# Reading a 4f hole: spin–orbit and cubic energies of Yb³⁺ in YbN

## Data and model

Four excitation energies of the Yb³⁺ hole in YbN are given below. They were made for this exercise and rounded as data are. The errors are independent standard errors. The ground level is $\Gamma_6$.

| Level | Symbol | Energy (meV) | Error (meV) |
|---|---|---|---|
| lower $\Gamma_8$ | $E_8$ | 28.6 | 0.2 |
| lower $\Gamma_7$ | $E_7$ | 59.2 | 0.2 |
| upper $\Gamma_8$ | $E_8'$ | 1283 | 1 |
| upper $\Gamma_7$ | $E_7'$ | 1323 | 1 |

The model is one hole in a 4f shell at a site of $O_h$ symmetry. Its one-electron Hamiltonian is the on-site f block of a tight-binding model: a cubic term plus $\zeta\,\mathbf L\cdot\mathbf S$, with angular momenta in units of $\hbar$. The cubic term gives the orbitals $a_{2u}$, $t_{1u}$ and $t_{2u}$ the energies $0$, $\varepsilon_1$ and $\varepsilon_2$. We want $\zeta$, $\varepsilon_1$ and $\varepsilon_2$.

The Coulomb repulsion within the shell is taken as rotationally invariant, so it shifts all 14 one-hole states equally. Removing an electron of energy $e$ then leaves the ion with energy $\text{const}-e$. **The hole's ground level is therefore the highest one-electron level**, and an excitation energy is $E=e_{\max}-e$.

## The spin–orbit matrix

Take the unnormalised cubic harmonics

$$a=xyz,\qquad T_x=x(2x^2-3y^2-3z^2),\qquad U_x=x(y^2-z^2),$$

and their cyclic partners. $T$ spans $t_{1u}$ and $U$ spans $t_{2u}$. With $L_z=-i(x\partial_y-y\partial_x)$, differentiation gives

$$L_zT_x=-\tfrac{3i}{2}T_y-\tfrac{15i}{2}U_y,\qquad L_zU_x=\tfrac i2U_y+\tfrac i2T_y,$$
$$L_za=-iU_z,\qquad L_zU_z=4i\,a .$$

Let $\mathbf l$ be the angular momentum of a p shell, for which $l_z x=iy$. Comparison shows that $\mathbf L$ projects to $-\tfrac32\mathbf l$ on $t_{1u}$, to $+\tfrac12\mathbf l$ on $t_{2u}$, and to $0$ on $a_{2u}$.

**Diagonal elements.** The product $\mathbf l\cdot\mathbf S$ is $-1$ for the doublet and $\tfrac12$ for the quartet. The doublet is $\Gamma_6$ for $t_{1u}$ and $\Gamma_7$ for $t_{2u}$; both quartets are $\Gamma_8$. The orbital $a_{2u}$ with spin gives another $\Gamma_7$.

**$\Gamma_7$ coupling.** Since $L_z$ is Hermitian, the last two derivatives require $\|U_z\|=2\|a\|$. For unit functions, $L_k\hat a=-2i\hat U_k$. Hence $\mathbf L\cdot\mathbf S\,\hat a\chi=-i\sum_k\hat U_k\sigma_k\chi$, whose norm is $\sqrt3$.

**$\Gamma_8$ coupling.** In the free ion $\mathbf L\cdot\mathbf S$ is $-2$ for $j=5/2$ and $\tfrac32$ for $j=7/2$. Each $j$ contains one $\Gamma_8$, so the determinant of the block is $-3\zeta^2$. The diagonal product is $-\tfrac{3}{16}\zeta^2$, which leaves a squared coupling of $\tfrac{45}{16}\zeta^2$.

With phases chosen to make the couplings positive, and the cubic energies added:

$$H_6=\varepsilon_1+\tfrac32\zeta,\qquad
H_7=\begin{pmatrix}0&\sqrt3\,\zeta\\ \sqrt3\,\zeta&\varepsilon_2-\tfrac12\zeta\end{pmatrix},\qquad
H_8=\begin{pmatrix}\varepsilon_1-\tfrac34\zeta&\tfrac{3\sqrt5}{4}\zeta\\ \tfrac{3\sqrt5}{4}\zeta&\varepsilon_2+\tfrac14\zeta\end{pmatrix}.$$

The basis order is $(a_{2u},t_{2u})$ in $H_7$ and $(t_{1u},t_{2u})$ in $H_8$.

## Inverting three lines

Measure energies downwards from $H_6$ and write $\delta=\varepsilon_1-\varepsilon_2$. The trace and determinant of $H_6-H_8$ give

$$E_8+E_8'=\tfrac72\zeta+\delta,\qquad E_8E_8'=\tfrac94\zeta\delta .$$

Eliminating $\delta$ leaves a quadratic equation:

$$\zeta_\pm=\frac17\left[E_8+E_8'\pm\sqrt{(E_8+E_8')^2-\tfrac{56}{9}E_8E_8'}\right].$$

The lower $\Gamma_7$ line must satisfy $(\varepsilon_1+\tfrac32\zeta-E_7)(\delta+2\zeta-E_7)=3\zeta^2$, so

$$\varepsilon_1=E_7-\tfrac32\zeta+\frac{3\zeta^2}{\delta+2\zeta-E_7}.$$

Three lines thus leave two candidate solutions. The trace of $H_6-H_7$ predicts the fourth line for each:

$$E_7'=E_8+E_8'+\varepsilon_1-E_7 .$$

| Root | $\zeta$ (meV) | $\varepsilon_1$ (meV) | $\varepsilon_2$ (meV) | predicted $E_7'$ (meV) |
|---|---|---|---|---|
| $\zeta_+$ | 361.9 | 70.0 | 24.9 | 1322.4 |
| $\zeta_-$ | 12.9 | 40.3 | -1226.2 | 1292.7 |

The measured value is 1323 meV. To judge the two misses we need the errors of the predictions.

$E_7$ is varied in the plot of the predicted $E_7'$, with $E_8$ and $E_8'$ held at 28.6 meV and 1283 meV. The $\zeta_+$ prediction rises with $E_7$ and passes close to the crossing of the two measured values, while the $\zeta_-$ prediction is nearly constant and stays well below the measured $E_7'$ over the whole range.

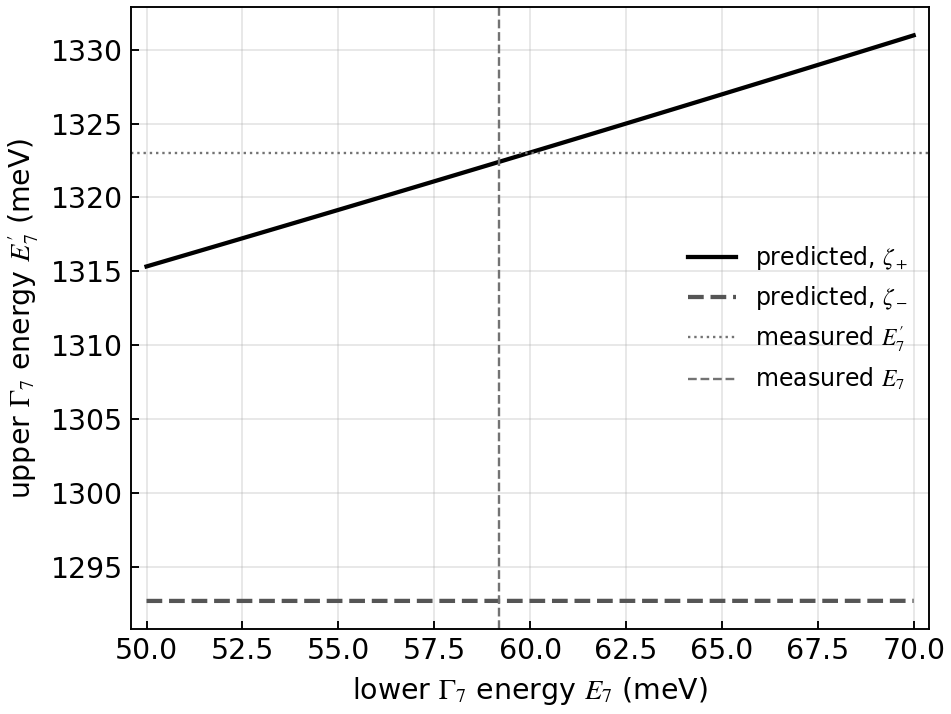

## How the errors carry through

Differentiate the two $\Gamma_8$ relations and solve for the changes:

$$d\zeta=\frac{(\zeta-\tfrac49E_8')\,dE_8+(\zeta-\tfrac49E_8)\,dE_8'}{\tfrac72\zeta-\delta},\qquad d\delta=dE_8+dE_8'-\tfrac72d\zeta .$$

With $r=\zeta/(\delta+2\zeta-E_7)$, the expression for $\varepsilon_1$ gives

$$d\varepsilon_1=(1+3r^2)\,dE_7-3r^2\,d\delta+(6r-\tfrac32-6r^2)\,d\zeta,\qquad d\varepsilon_2=d\varepsilon_1-d\delta .$$

For the root $\zeta_+$ the coefficients are:

| | $dE_8$ | $dE_7$ | $dE_8'$ |
|---|---|---|---|
| $d\zeta$ | -0.171 | 0 | 0.286 |
| $d\varepsilon_1$ | -1.246 | 1.780 | 0 |
| $d\varepsilon_2$ | -2.843 | 1.780 | 0.001 |

To first order, independent errors add in quadrature: multiply each coefficient by the error of its line, square, sum along the row, and take the root.

The table separates the roles of the lines. The upper $\Gamma_8$ line contributes more to the error of $\zeta$ than the lower one does. Its contribution to the errors of $\varepsilon_1$ and $\varepsilon_2$ is less than one hundredth of each total, so the two low lines set the precision of the cubic energies.

## Choosing the root

The predicted fourth line changes by $dE_8+dE_8'+d\varepsilon_1-dE_7$. Its error is independent of the error in the measured $E_7'$, which was not used in the inversion, so these two also add in quadrature.

- **$\zeta_+$:** the prediction misses by 0.6 meV, with a combined standard error of 1.4 meV. The fourth line agrees.
- **$\zeta_-$:** the same formulas, evaluated at this root, give a miss of 30.3 meV against 1.4 meV. This is more than ten standard errors, so we reject the root.

## Result

- $\zeta=$ 361.9 ± 0.3 meV
- $\varepsilon_1=$ 70.0 ± 0.4 meV
- $\varepsilon_2=$ 24.9 ± 0.7 meV

The one-electron order is $a_{2u}<t_{2u}<t_{1u}$. The errors of $\varepsilon_1$ and $\varepsilon_2$ are correlated because both depend on the same lines. For their difference $\delta$, use $d\delta$ directly: $\delta=$ 45.1 ± 0.3 meV.